\section{Premises and conventions}

A pure metal M is in contact with a solution of its ion at concentration $c$. The overall reaction is
\begin{equation}
\mathrm{M}^{n+} + n\,\mathrm{e}^- \rightleftharpoons \mathrm{M}.
\label{overall}
\end{equation}
The question is how the exchange current density $i_0$ depends on $c$.

\textbf{Conventions.}
\begin{itemize}
\item $E$ is the electrode potential against a reference electrode of fixed composition. Ohmic drop is removed from $E$.
\item $f = F/(RT)$, and $c^\circ = 1$ mol/L.
\item $i_a$ and $i_c$ are the anodic and cathodic partial current densities, both counted positive. The net current density is $i = i_a - i_c$, so deposition has $i<0$.
\item $E_{\rm eq}$ is the potential at which reaction (\ref{overall}) is in equilibrium. There $i_a = i_c = i_0$.
\item The cathodic transfer coefficient is defined per unit of $F$, without a factor $n$:
\begin{equation}
\alpha_c = -\frac{1}{f}\left(\frac{\partial \ln i_c}{\partial E}\right)_c .
\label{alphadef}
\end{equation}
\end{itemize}

\textbf{Premises.}
\begin{itemize}
\item[P1.] The metal has unit activity. Reaction (\ref{overall}) is the sole electrode reaction.
\item[P2.] Temperature, pressure, acidity and surface state are fixed. The activity of the ion is $a = y\,c/c^\circ$, with $y$ independent of $c$. The liquid-junction potential is also independent of $c$.
\item[P3.] At fixed $E$ the cathodic rate is first order in the ion:
\begin{equation}
\left(\frac{\partial \ln i_c}{\partial \ln c}\right)_E = 1 .
\label{first}
\end{equation}
\item[P4.] $\alpha_c$ is independent of $E$ and $c$ over the range considered.
\end{itemize}

\section{Cathodic rate law}

Treat $\ln i_c$ as a function of the two variables $\ln c$ and $E$. Equations (\ref{alphadef}) and (\ref{first}) supply both partial derivatives, hence
\begin{equation}
d\ln i_c = d\ln c - \alpha_c f\, dE .
\label{differential}
\end{equation}
Both coefficients are constants by P3 and P4. Integration gives one constant, written as $\ln(nFk_c)$:
\begin{equation}
i_c = nF k_c\, c\, e^{-\alpha_c f E} .
\label{ic}
\end{equation}
The value of $k_c$ depends on the reference electrode. If a new reference turns $E$ into $E+\delta$, then $k_c$ turns into $k_c e^{\alpha_c f\delta}$, and $i_c$ is unchanged.

\section{Equilibrium potential}

Let $\phi_M$ and $\phi_S$ be the inner potentials of metal and solution. Equilibrium of reaction (\ref{overall}) equates the electrochemical potentials of the two sides:
\begin{equation}
\mu_{\rm ion} + nF\phi_S + n\left(\mu_e - F\phi_M\right) = \mu_M .
\label{echem}
\end{equation}
Solve for the potential difference:
\begin{equation}
\phi_M - \phi_S = \frac{\mu_{\rm ion} + n\mu_e - \mu_M}{nF} .
\label{galvani}
\end{equation}
On the right, $\mu_e$ and $\mu_M$ belong to the pure metal and do not depend on $c$. The ion contributes $\mu_{\rm ion} = \mu^\circ_{\rm ion} + RT\ln(y\,c/c^\circ)$. The potential $E$ differs from $\phi_M-\phi_S$ by a constant, by P2 and the fixed reference. Collect all constants, including $\ln y$, in a formal potential $E^{\circ\prime}$:
\begin{equation}
E_{\rm eq} = E^{\circ\prime} + \frac{1}{nf}\ln\frac{c}{c^\circ} .
\label{nernst}
\end{equation}
A higher ion concentration moves $E_{\rm eq}$ to a more positive value.

\section{Concentration order of the exchange current}

Set $E = E_{\rm eq}$ in (\ref{ic}) and insert (\ref{nernst}):
\begin{equation}
i_0 = nFk_c\, c\; e^{-\alpha_c f E^{\circ\prime}}
\exp\left(-\frac{\alpha_c}{n}\ln\frac{c}{c^\circ}\right) .
\label{insert}
\end{equation}
The last exponential is $(c/c^\circ)^{-\alpha_c/n}$. Write $c = c^\circ\,(c/c^\circ)$ and combine powers:
\begin{equation}
i_0 = i_0^\circ\left(\frac{c}{c^\circ}\right)^{\gamma},
\qquad
\gamma = 1 - \frac{\alpha_c}{n},
\label{main}
\end{equation}
with $i_0^\circ = nFk_c c^\circ e^{-\alpha_c f E^{\circ\prime}}$. This is the result sought.

The same step in differential form shows where the two terms of $\gamma$ come from:
\begin{equation}
\frac{d\ln i_0}{d\ln c}
= \left(\frac{\partial\ln i_c}{\partial\ln c}\right)_E
+ \left(\frac{\partial\ln i_c}{\partial E}\right)_c\frac{dE_{\rm eq}}{d\ln c}
= 1 - \alpha_c f\,\frac{1}{nf} .
\label{chain}
\end{equation}
The first term is the reaction order at fixed potential. The second arises because the potential at which $i_0$ is read moves with $c$. It moves in the positive direction, which slows the cathodic reaction, so the term is negative.

\textbf{Variable activity coefficient.} Drop the constancy of $y$ from P2 but keep (\ref{ic}) with constant $k_c$. Then $dE_{\rm eq}/d\ln c = (1 + d\ln y/d\ln c)/(nf)$, and (\ref{chain}) becomes
\begin{equation}
\frac{d\ln i_0}{d\ln c} = 1 - \frac{\alpha_c}{n}\left(1 + \frac{d\ln y}{d\ln c}\right) .
\label{activity}
\end{equation}
For constant $y$ this returns $\gamma$.

\section{The anodic side}

The anodic current must give the same $i_0$. Let it have a constant transfer coefficient $\alpha_a$ and no dependence on $c$ at fixed $E$:
\begin{equation}
i_a = nFk_a\, e^{\alpha_a f E} .
\label{ia}
\end{equation}
At $E_{\rm eq}$, equation (\ref{nernst}) turns this into $i_0 \propto c^{\alpha_a/n}$. Equality with (\ref{main}) over a range of $c$ requires equal exponents:
\begin{equation}
\frac{\alpha_a}{n} = 1 - \frac{\alpha_c}{n}
\quad\Longrightarrow\quad
\alpha_a + \alpha_c = n .
\label{sum}
\end{equation}
Thus $\gamma = \alpha_a/n$ is a second form of the same order. The ion does not enter the anodic rate law, yet the anodic partial current at equilibrium depends on $c$ through $E_{\rm eq}$.

\section{Cu(II) with two single-electron steps}

For copper $n=2$. Take the mechanism
\begin{equation}
\mathrm{Cu}^{2+} + \mathrm{e}^- \rightleftharpoons \mathrm{Cu}^{+},
\qquad
\mathrm{Cu}^{+} + \mathrm{e}^- \rightleftharpoons \mathrm{Cu} .
\label{mech}
\end{equation}
Let $c_1$ be the concentration of Cu$^+$ at the surface, and $\beta$, $\beta_2$ the symmetry factors of the two steps. The net rates per area are
\begin{equation}
v_1 = a_1 - b_1 c_1, \qquad v_2 = a_2 c_1 - b_2,
\label{rates}
\end{equation}
with the abbreviations
\begin{equation}
\begin{array}{ll}
a_1 = k_1 c\, e^{-\beta f E}, & b_1 = k_{-1}e^{(1-\beta) f E},\\
a_2 = k_2 e^{-\beta_2 f E}, & b_2 = k_{-2}e^{(1-\beta_2) f E}.
\end{array}
\label{abbr}
\end{equation}
The unit activity of the metal is contained in $k_{-2}$. All rate constants are taken as independent of $c$.

\textbf{Steady state.} Assume that Cu$^+$ neither accumulates nor leaves the surface region, and that it reacts by (\ref{mech}) alone. Then $v_1 = v_2 = v$, which gives
\begin{equation}
c_1 = \frac{a_1 + b_2}{a_2 + b_1} .
\label{c1}
\end{equation}
Insert this in $v = a_1 - b_1c_1$. The terms $a_1b_1$ cancel:
\begin{equation}
v = \frac{a_1a_2 - b_1b_2}{a_2 + b_1} .
\label{v}
\end{equation}
Each deposited atom takes two electrons, so $i = -2Fv$. The first term in (\ref{v}) is proportional to $c$ and the second is independent of $c$. They are the cathodic and anodic partial rates.

\textbf{Equilibrium.} $v=0$ requires $a_1a_2 = b_1b_2$. With (\ref{abbr}) this reads
\begin{equation}
e^{2fE_{\rm eq}} = \frac{k_1k_2\,c}{k_{-1}k_{-2}} ,
\label{eqmech}
\end{equation}
so $E_{\rm eq}$ rises by $(1/2f)\ln c$, in agreement with (\ref{nernst}) for $n=2$.

\textbf{Slow first electron.} Define
\begin{equation}
r = \frac{b_1}{a_2} = \frac{k_{-1}}{k_2}\,e^{(1-\beta+\beta_2) f E} .
\label{r}
\end{equation}
This compares the two fates of Cu$^+$: oxidation back to Cu$^{2+}$ and reduction to metal. The first step is slow when $r \to 0$. Equation (\ref{v}) then becomes
\begin{equation}
v = a_1 - \frac{b_1b_2}{a_2}
= k_1c\,e^{-\beta f E} - \frac{k_{-1}k_{-2}}{k_2}\,e^{(2-\beta) f E} .
\label{slow1}
\end{equation}
Read off the coefficients: the cathodic term is first order in $c$, $\alpha_c = \beta$ and $\alpha_a = 2-\beta$. Their sum is 2, as (\ref{sum}) demands. Equation (\ref{main}) gives
\begin{equation}
\gamma = 1 - \frac{\beta}{2} ,
\qquad
\beta = \frac12:\quad i_0 \propto c^{3/4} .
\label{cu}
\end{equation}

\textbf{Slow second electron.} For $r\to\infty$, equation (\ref{v}) becomes $v = a_1a_2/b_1 - b_2$. The cathodic term is again first order in $c$, but its exponent is $-(1+\beta_2)fE$. Hence $\alpha_c = 1+\beta_2$ and
\begin{equation}
\gamma = \frac{1-\beta_2}{2} ,
\qquad
\beta_2 = \frac12:\quad i_0 \propto c^{1/4} .
\label{slow2}
\end{equation}
The two cases share the cathodic order in $c$ at fixed $E$. They differ in $\alpha_c$, and so in the order of $i_0$.

\textbf{Between the limits.} The cathodic partial current is $i_c = 2Fa_1/(1+r)$. Definition (\ref{alphadef}) gives a coefficient that depends on potential:
\begin{equation}
\alpha_c(E) = \beta + (1-\beta+\beta_2)\,\frac{r}{1+r} .
\label{local}
\end{equation}
P4 is then lost, but (\ref{chain}) is a local statement and still holds with $\alpha_c$ taken at $E_{\rm eq}$. By (\ref{eqmech}) and (\ref{r}), $r$ at equilibrium grows as $c^{(1-\beta+\beta_2)/2}$. For symmetry factors between 0 and 1 this exponent is positive. A small $r$ at the highest concentration of a series therefore ensures a small $r$ at all lower ones.

\section{Which potential is held fixed}

Let $\eta = E - E_{\rm eq}$ be the overpotential. Divide (\ref{ic}) and (\ref{ia}) by their common value at $E_{\rm eq}$:
\begin{equation}
i = i_0\left[e^{\alpha_a f\eta} - e^{-\alpha_c f\eta}\right] .
\label{bv}
\end{equation}
Two orders now stand side by side:
\begin{itemize}
\item at fixed $E$, $i_c \propto c$;
\item at fixed $\eta$, both partial currents and the net current vary as $c^{\gamma}$.
\end{itemize}
The same distinction appears at fixed $i_c$. Setting $d\ln i_c=0$ in (\ref{differential}) and subtracting the shift of $E_{\rm eq}$ gives
\begin{equation}
\left(\frac{\partial E}{\partial\ln c}\right)_{i_c} = \frac{1}{\alpha_c f},
\qquad
\left(\frac{\partial \eta}{\partial\ln c}\right)_{i_c}
= \frac{1}{\alpha_c f} - \frac{1}{nf} = \frac{\gamma}{\alpha_c f} .
\label{shifts}
\end{equation}

\textbf{Depleted surface.} During deposition the concentration at the surface, $c_s$, can differ from the bulk value $c_b$. Let $s = c_s/c_b$, and measure $\eta$ from $E_{\rm eq}(c_b)$. The cathodic term in (\ref{ic}) contains $c_s$ to the first power and the anodic term contains no concentration, so
\begin{equation}
i = i_0(c_b)\left[e^{\alpha_a f\eta} - s\,e^{-\alpha_c f\eta}\right] .
\label{depleted}
\end{equation}
Alternatively, refer everything to the surface. By (\ref{nernst}) the local overpotential is $\eta_s = \eta - (1/nf)\ln s$, and by (\ref{main}) the local exchange current density is $i_0(c_b)s^\gamma$:
\begin{equation}
i = i_0(c_b)\,s^\gamma\left[e^{\alpha_a f\eta_s} - e^{-\alpha_c f\eta_s}\right] .
\label{surface}
\end{equation}
To compare, insert $\eta_s$. The cathodic term acquires the power $\gamma + \alpha_c/n = 1$ of $s$, and the anodic term the power $\gamma - \alpha_a/n = 0$. Equations (\ref{depleted}) and (\ref{surface}) are identical. The factor $s^\gamma$ thus belongs with $\eta_s$. Combined with $\eta$ it would count the concentration wrongly.

\section{Transfer coefficient from the order}

Two exchange current densities at concentrations $c'$ and $c''$ determine
\begin{equation}
\gamma = \frac{\ln(i_0''/i_0')}{\ln(c''/c')},
\qquad
\alpha_c = n(1-\gamma) .
\label{inverse}
\end{equation}
Let both values of $i_0$ carry independent relative standard uncertainties $\sigma$, with the concentrations free of error. To first order in $\sigma$,
\begin{equation}
\sigma_\gamma = \frac{\sqrt2\,\sigma}{|\ln(c''/c')|},
\qquad
\sigma_{\alpha} = n\,\sigma_\gamma .
\label{error}
\end{equation}
A wider concentration range reduces both uncertainties.

\section{Numerical illustration: Cu(II) in acid sulfate}

Consider a model copper bath at 298.15 K with Cu(II) from 0.05 to 0.8 mol/L in acid sulfate. The model satisfies P1--P4. In particular, the activity coefficient and the fraction of Cu(II) present as the reacting ion are assumed constant over the series. The first electron is assumed slow, with an assumed symmetry factor $\beta =$ 0.5. The exchange current density at the lowest concentration is an assumed 0.5 mA/cm$^2$. The surface concentration is set equal to the bulk value.

\textbf{Order.} From (\ref{cu}), $\gamma =$ 0.75. The concentration ratio across the range is 16, so
\begin{equation}
\frac{i_0(c_{\max})}{i_0(c_{\min})} = \left(\frac{c_{\max}}{c_{\min}}\right)^{3/4} .
\label{ratio}
\end{equation}
The right-hand side equals 8.00. The exchange current density rises from 0.5 to 4.00 mA/cm$^2$.

\textbf{Potentials.} Equation (\ref{nernst}) gives the shift $\Delta E_{\rm eq}$ relative to the most dilute bath. For a deposition current density of 10 mA/cm$^2$, put $w = -f\eta$ in (\ref{bv}) and solve
\begin{equation}
e^{w/2} - e^{-3w/2} = \frac{|i|}{i_0}
\label{solve}
\end{equation}
for $w$. The left side increases with $w$, so there is one root. The last column gives the electrode potential on a common scale, as the distance $D = E_{\rm eq}(c_{\min}) - E = -\eta - \Delta E_{\rm eq}$.

\begin{center}
\begin{tabular}{ccccc}
$c$ & $i_0$ & $\Delta E_{\rm eq}$ & $-\eta$ & $D$ \\
mol/L & mA/cm$^2$ & mV & mV & mV \\
\hline
0.05 & 0.50 & 0 & 153.9 & 153.9 \\
0.2 & 1.41 & 17.8 & 100.5 & 82.7 \\
0.8 & 4.00 & 35.6 & 48.3 & 12.7 \\
\end{tabular}
\end{center}

Across the series the overpotential needed for the same current falls by 105.6 mV. The electrode potential itself moves by 141.3 mV, the difference being the shift of $E_{\rm eq}$.

\textbf{Contrast.} At fixed $E$ the cathodic partial current grows by the factor 16, and at fixed $\eta$ by 8.00. With a slow second electron and $\beta_2=1/2$, equation (\ref{slow2}) would give a factor of 2.00 for $i_0$ over the same range. For the assumed slow first electron, the model bath follows $i_0 \propto c^{3/4}$.

The electrode potential $E$, measured from $E_{\rm eq}(c_{\min})$, is varied in the plot of the partial current densities for the three baths of the table, with $T =$ 298.15 K and $\beta =$ 0.5 held fixed. Each crossing of a cathodic line with the common anodic line marks $E_{\rm eq}$ and $i_0$ of that bath. As $c$ increases, the crossing moves to more positive $E$, so $i_0$ rises less than $i_c$ does at fixed $E$.

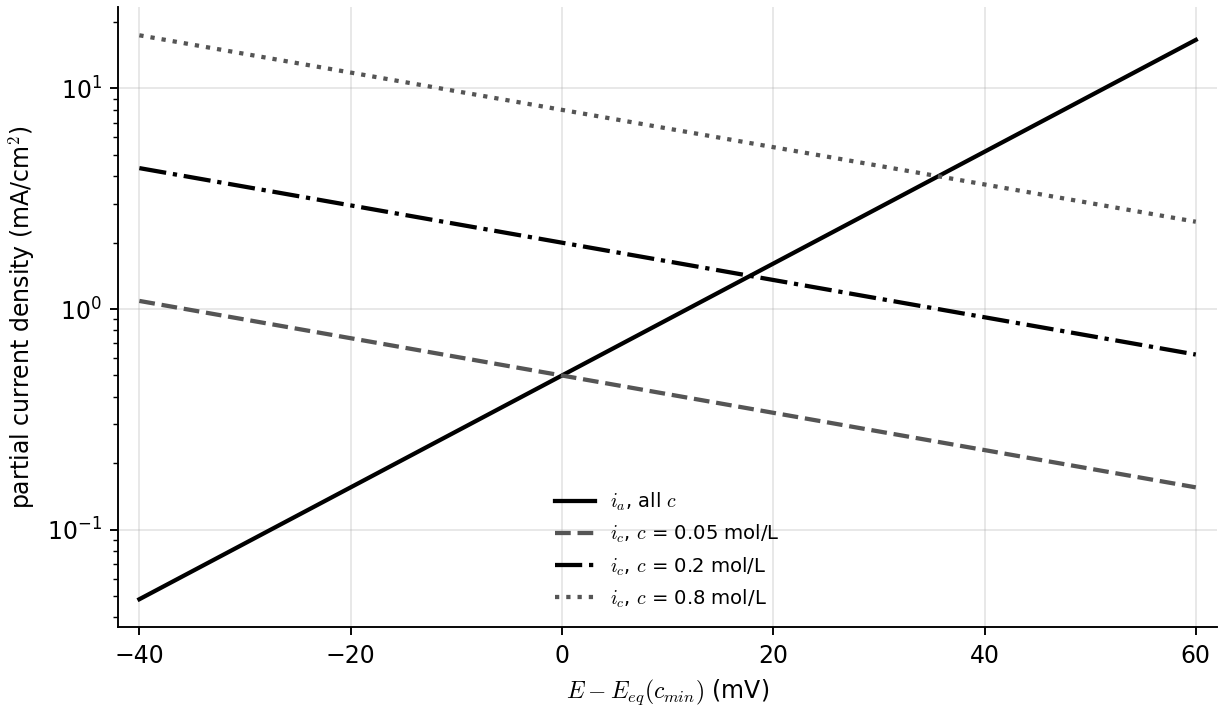

